\section{Unipolar limit of a non-punch-through drift layer}

A uniformly doped drift layer has to block a voltage $V$ without its electric field exceeding a critical value $E_c$, and in the on-state it has to conduct with a small resistance. The first demand sets an upper bound on the doping and a lower bound on the thickness; the second favours high doping and small thickness. When the field falls to zero within the layer, the two demands together give the smallest specific on-resistance
\begin{equation}
R_{\mathrm{NPT}}=4\,\frac{V^{2}}{\varepsilon\mu E_c^{3}},
\label{eq:result}
\end{equation}
where $\varepsilon$ is the permittivity and $\mu$ the mobility of the majority carriers. The derivation below starts from Gauss's law and Ohm's law.

\subsection{Premises and conventions}

The layer is p-type and fills $0\le x\le t$. A junction lies at $x=0$ and a contact at $x=t$. All quantities depend on $x$ alone, and the current flows along $x$ through a constant area $A$. The elementary charge $q$ is positive, and $\varepsilon=\varepsilon_r\varepsilon_0$ with the static relative permittivity $\varepsilon_r$. The premises are as follows.

\begin{enumerate}
\item \emph{Uniform doping and full ionisation.} The net acceptor density $N$ is constant. The fixed charge density is $-qN$ throughout the layer, and neutral material contains holes of density $p=N$.
\item \emph{One-sided junction.} The region $x<0$ is treated as a conductor with no internal field. The whole potential difference $V$ therefore falls within the layer.
\item \emph{Depletion approximation.} In the blocking state, holes are absent from $0<x<w$. The remainder, $w<x<t$, is neutral and free of field.
\item \emph{Fixed critical field.} The junction blocks as long as the largest field in the layer does not exceed $E_c$, and it breaks down beyond that. The value $E_c$ does not depend on $N$, $t$ or $V$.
\item \emph{Unipolar, ohmic conduction.} In the on-state the whole layer is neutral, holes alone carry the current, and their mobility $\mu$ depends neither on the field nor on $N$. Voltages across the junction and the contact are not counted.
\end{enumerate}

The symbol $V$ denotes the total potential difference across the depletion region at the blocking limit. It is the sum of the applied reverse bias and the built-in potential of the junction. A layer is called non-punch-through if $w\le t$ at this potential difference, so that the field reaches zero no later than at the contact.

For an n-type layer the fixed charge changes sign, and with it the field and the potential difference. The relations between magnitudes derived below remain the same, with $\mu$ standing for the electron mobility.

\subsection{Field and potential in the blocking state}

Within the depletion region, Gauss's law reads
\begin{equation}
\varepsilon\frac{dE}{dx}=-qN,\qquad 0<x<w .
\label{eq:gauss}
\end{equation}
The right-hand side is constant, so $E$ is linear in $x$. The neutral region has no field, and no sheet charge lies at $x=w$; hence $E(w)=0$. Integration of \eqref{eq:gauss} from $x$ to $w$ gives
\begin{equation}
E(x)=\frac{qN}{\varepsilon}\,(w-x).
\label{eq:field}
\end{equation}
The field is positive: it points from the junction into the layer, towards the negative acceptor charge. Its largest value occurs at the junction,
\begin{equation}
E_0=E(0)=\frac{qNw}{\varepsilon}.
\label{eq:peak}
\end{equation}

The potential difference between $x=0$ and $x=w$ is the integral of the field,
\begin{equation}
V=\int_0^w E(x)\,dx=\frac{qN}{\varepsilon}\left[wx-\frac{x^2}{2}\right]_0^w=\frac{qNw^{2}}{2\varepsilon}.
\label{eq:pot}
\end{equation}
With \eqref{eq:peak} this becomes
\begin{equation}
V=\tfrac12 E_0 w ,
\label{eq:triangle}
\end{equation}
which is the area of the triangle formed by the field profile. Solving \eqref{eq:pot} for the width, and inserting the result in \eqref{eq:peak}, expresses both quantities through $V$ and $N$:
\begin{equation}
w(V,N)=\sqrt{\frac{2\varepsilon V}{qN}},\qquad
E_0(V,N)=\sqrt{\frac{2qNV}{\varepsilon}} .
\label{eq:wE}
\end{equation}
At fixed $V$, a higher doping shortens the depletion region and raises the peak field.

\subsection{Doping and thickness at the blocking limit}

Premise 4 requires $E_0(V,N)\le E_c$. Both sides are positive, so squaring preserves the inequality, and \eqref{eq:wE} gives
\begin{equation}
N\le N_m,\qquad N_m=\frac{\varepsilon E_c^{2}}{2qV}.
\label{eq:Nm}
\end{equation}
At $N=N_m$ the peak field equals $E_c$. The depletion width then follows from \eqref{eq:triangle} with $E_0=E_c$:
\begin{equation}
W=w(V,N_m)=2\,\frac{V}{E_c}.
\label{eq:W}
\end{equation}
The permittivity cancels from $W$, because the area of a triangle of given height fixes its base.

The product of the two results is the acceptor charge per area in the depletion region, in magnitude
\begin{equation}
Q=qN_mW=2q\,\frac{\varepsilon E_c^{2}}{2qV}\,\frac{V}{E_c}=\varepsilon E_c .
\label{eq:Q}
\end{equation}
This charge does not depend on $V$. A layer for a higher voltage spreads the same charge per area over a greater thickness.

\subsection{Specific on-resistance}

In the on-state the hole density is $N$ everywhere in the layer. It has no gradient, so there is no diffusion current, and the current density is
\begin{equation}
J=q\mu N E_{\mathrm{on}} .
\label{eq:ohm}
\end{equation}
In one dimension a steady current has the same $J$ at every $x$. The field $E_{\mathrm{on}}$ is therefore uniform too, and the voltage across the layer is $V_{\mathrm{on}}=E_{\mathrm{on}}t$. The specific on-resistance is the resistance multiplied by the area,
\begin{equation}
R=\frac{V_{\mathrm{on}}}{JA}\,A=\frac{t}{q\mu N}.
\label{eq:R}
\end{equation}
For a layer with $N=N_m$ and $t=W$, equations \eqref{eq:Nm} and \eqref{eq:W} give
\begin{equation}
R_{\mathrm{NPT}}=\frac{W}{q\mu N_m}
=2\,\frac{V}{E_c}\,\frac{1}{q\mu}\,\frac{2qV}{\varepsilon E_c^{2}}
=4\,\frac{V^{2}}{\varepsilon\mu E_c^{3}} ,
\label{eq:final}
\end{equation}
which is \eqref{eq:result}. The denominator
\begin{equation}
B=\varepsilon\mu E_c^{3}
\label{eq:B}
\end{equation}
is Baliga's figure of merit. It has the dimension of power per area, so that $V^2/B$ is a resistance multiplied by an area.

The origin of the powers becomes visible when \eqref{eq:Q} is used to eliminate the doping:
\begin{equation}
R_{\mathrm{NPT}}=\frac{W^{2}}{\mu Q}=\frac{W^{2}}{\mu\varepsilon E_c}.
\label{eq:sheet}
\end{equation}
The factor $V^2$ stems from $W^2$. Of the three powers of $E_c$, two come from $W^2$ and one from the charge per area. By full ionisation, $Q$ is both the fixed charge that terminates the field in the blocking state and, in magnitude, the mobile charge that carries the current in the on-state.

\subsection{Why this is a lower bound}

The choice $N=N_m$, $t=W$ has so far been one design among many. To show that it is the best one, consider any non-punch-through layer that blocks $V$. It satisfies $t\ge w(V,N)$ and $N\le N_m$. From \eqref{eq:R} and the first condition,
\begin{equation}
R\ \ge\ \frac{w(V,N)}{q\mu N}=\frac{\sqrt{2\varepsilon V}}{\mu\,(qN)^{3/2}} .
\label{eq:bound1}
\end{equation}
The right-hand side falls as $N^{-3/2}$, since $\mu$ is independent of $N$. Over the permitted range $0<N\le N_m$ it is therefore smallest at the upper end. There $qN_m=\tfrac12\varepsilon E_c^2/V$, and
\begin{equation}
\frac{\sqrt{2\varepsilon V}}{\mu}\left(2\,\frac{V}{\varepsilon E_c^{2}}\right)^{3/2}
=2^{1/2+3/2}\,\frac{V^{1/2+3/2}\,\varepsilon^{1/2-3/2}}{\mu E_c^{3}}
=4\,\frac{V^{2}}{\varepsilon\mu E_c^{3}} .
\label{eq:bound2}
\end{equation}
Hence $R\ge R_{\mathrm{NPT}}$ for every non-punch-through layer under the stated premises. Equality requires both $N=N_m$ and $t=W$: a lower doping raises the right-hand side of \eqref{eq:bound1}, and a greater thickness makes the inequality strict.

\subsection{Comparison with punch-through layers}

The bound refers to layers in which the field reaches zero. If the field is still positive at $x=t$, the layer is fully depleted and its field profile is a trapezium. Let the region $x>t$ be a conductor as well, so that $V$ again falls within the layer. With peak field $E_0$ and the ratio
\begin{equation}
a=\frac{qNt}{\varepsilon E_0},\qquad 0<a\le 1,
\label{eq:a}
\end{equation}
integration of \eqref{eq:gauss} from the junction gives $E(x)=E_0(1-ax/t)$. The value $a=1$ is the borderline case in which the field vanishes exactly at the contact. The potential difference is
\begin{equation}
V=\int_0^t E_0\left(1-\frac{ax}{t}\right)dx=E_0t\left(1-\frac a2\right).
\label{eq:Vpt}
\end{equation}
From \eqref{eq:a}, $qN=a\varepsilon E_0/t$. Substitution in \eqref{eq:R}, followed by elimination of $t$ through \eqref{eq:Vpt}, yields
\begin{equation}
R=\frac{t^{2}}{\varepsilon\mu aE_0}
=\frac{V^{2}}{\varepsilon\mu E_0^{3}}\,\frac{1}{g(a)},\qquad
g(a)=a\left(1-\frac a2\right)^{2}.
\label{eq:Rpt}
\end{equation}
For each $a$ the resistance is smallest at the highest permitted peak field, $E_0=E_c$. It remains to maximise $g$. Its derivative is
\begin{equation}
g'(a)=\left(1-\frac a2\right)^2-a\left(1-\frac a2\right)
=\left(1-\frac a2\right)\left(1-\frac{3a}{2}\right).
\label{eq:gprime}
\end{equation}
The first factor is positive for $0<a\le1$. The second changes from positive to negative at $a=2/3$, which is therefore the maximum on the whole interval. With $g(2/3)=8/27$ and $g(1)=1/4$,
\begin{equation}
R_{\mathrm{PT}}=\frac{27}{8}\,\frac{V^{2}}{\varepsilon\mu E_c^{3}}=\frac{27}{32}\,R_{\mathrm{NPT}} .
\label{eq:Rmin}
\end{equation}
The corresponding thickness is $t=\tfrac34W$, and the doping is $N=\tfrac89N_m$. The quotient of these two factors reproduces $27/32$.

The two curves meet at $N=N_m$, where the field of the punch-through layer vanishes exactly at the contact. They show the specific on-resistance in units of $R_{\mathrm{NPT}}$ against the doping, with $V$, $E_c$, $\mu$ and $\varepsilon$ held fixed, for the thinnest non-punch-through layer, $t=w(V,N)$, and for the punch-through layer with peak field $E_c$. The first falls all the way to $N_m$, whereas the second passes through its minimum $R_{\mathrm{PT}}$ at $N=\tfrac89N_m$ and then rises.

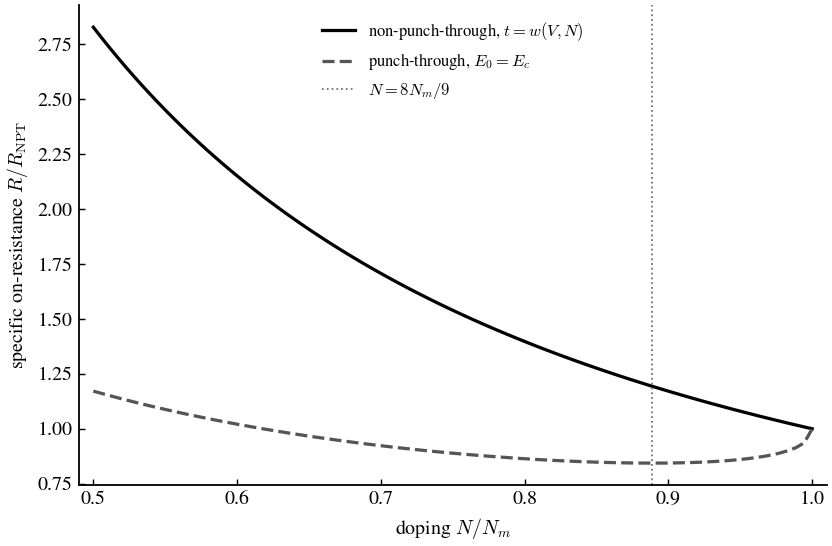

Thus \eqref{eq:final} is the limit for the non-punch-through class, while the optimum over all uniformly doped layers has the same dependence on $V$ and $B$ with a smaller prefactor. The figure of merit ranks materials identically in both cases, since the prefactors contain no material property.

\subsection{Depletion that remains in the on-state}

Premise 5 treats the whole thickness $W$ as neutral. Its effect can be calculated by letting a potential difference $\varphi$, with $0<\varphi<V$, remain across the depletion region in the on-state. If \eqref{eq:wE} is applied with $\varphi$ in place of $V$, the region still depleted has the width
\begin{equation}
w(\varphi,N_m)=\sqrt{\frac{2\varepsilon\varphi}{qN_m}}=W\sqrt{\frac{\varphi}{V}} .
\label{eq:wphi}
\end{equation}
The neutral remainder has the thickness $W-w(\varphi,N_m)$ and, by \eqref{eq:R}, the specific resistance
\begin{equation}
R_\varphi=\frac{W-w(\varphi,N_m)}{q\mu N_m}
=R_{\mathrm{NPT}}\left(1-\sqrt{\frac{\varphi}{V}}\right).
\label{eq:Rphi}
\end{equation}
The voltage across the depleted part belongs to the junction and is not included in $R_\varphi$. For $\varphi/V\to0$ the result returns to \eqref{eq:final}.

\subsection{Numerical illustration: a diamond layer}

Consider a p-type diamond layer that is to block $V=$ 3000~V in the full-ionisation limit. The compiled static dielectric constant of diamond at 300~K is $\varepsilon_r=$ 5.7 (Ioffe Institute). The critical field and the hole mobility are assumed parameters of the model, $E_c=$ 1000~V/$\mu$m and $\mu=$ 1000~cm$^2$/(V\,s). The resulting doping, thickness and resistance are therefore those of the model.

Equation \eqref{eq:W} gives the thickness $W=$ 6~$\mu$m, and \eqref{eq:Nm} gives the acceptor density $N_m=$ 5.25 × 10¹⁶~cm$^{-3}$. Their product is an areal density of 3.15 × 10¹³~cm$^{-2}$, equal to $\varepsilon E_c/q$ as \eqref{eq:Q} demands.

With all acceptors ionised, the resistivity of the neutral layer is $1/(q\mu N_m)=$ 0.119~$\Omega$\,cm. Multiplication by $W$ gives
$R_{\mathrm{NPT}}=$ 0.0713~m$\Omega$\,cm$^2$. The same value follows from \eqref{eq:final} with the figure of merit $B=$ 5.05 × 10¹¹~W/cm$^2$.

The best punch-through layer for the same $V$, $E_c$ and $\mu$ has a thickness of 4.50~$\mu$m, a doping of 4.67 × 10¹⁶~cm$^{-3}$ and, by \eqref{eq:Rmin}, a specific resistance of 0.0602~m$\Omega$\,cm$^2$. If instead the non-punch-through layer retains an assumed potential difference $\varphi=$ 1~V across its depletion region in the on-state, \eqref{eq:Rphi} lowers the resistance of its neutral part by 1.83\,\% to 0.0700~m$\Omega$\,cm$^2$.

The assumed parameters enter with different weights. Halving $\mu$ doubles $R_{\mathrm{NPT}}$, whereas halving $E_c$ and redesigning the layer for the same $V$ doubles $W$, divides $N_m$ by four and multiplies $R_{\mathrm{NPT}}$ by eight.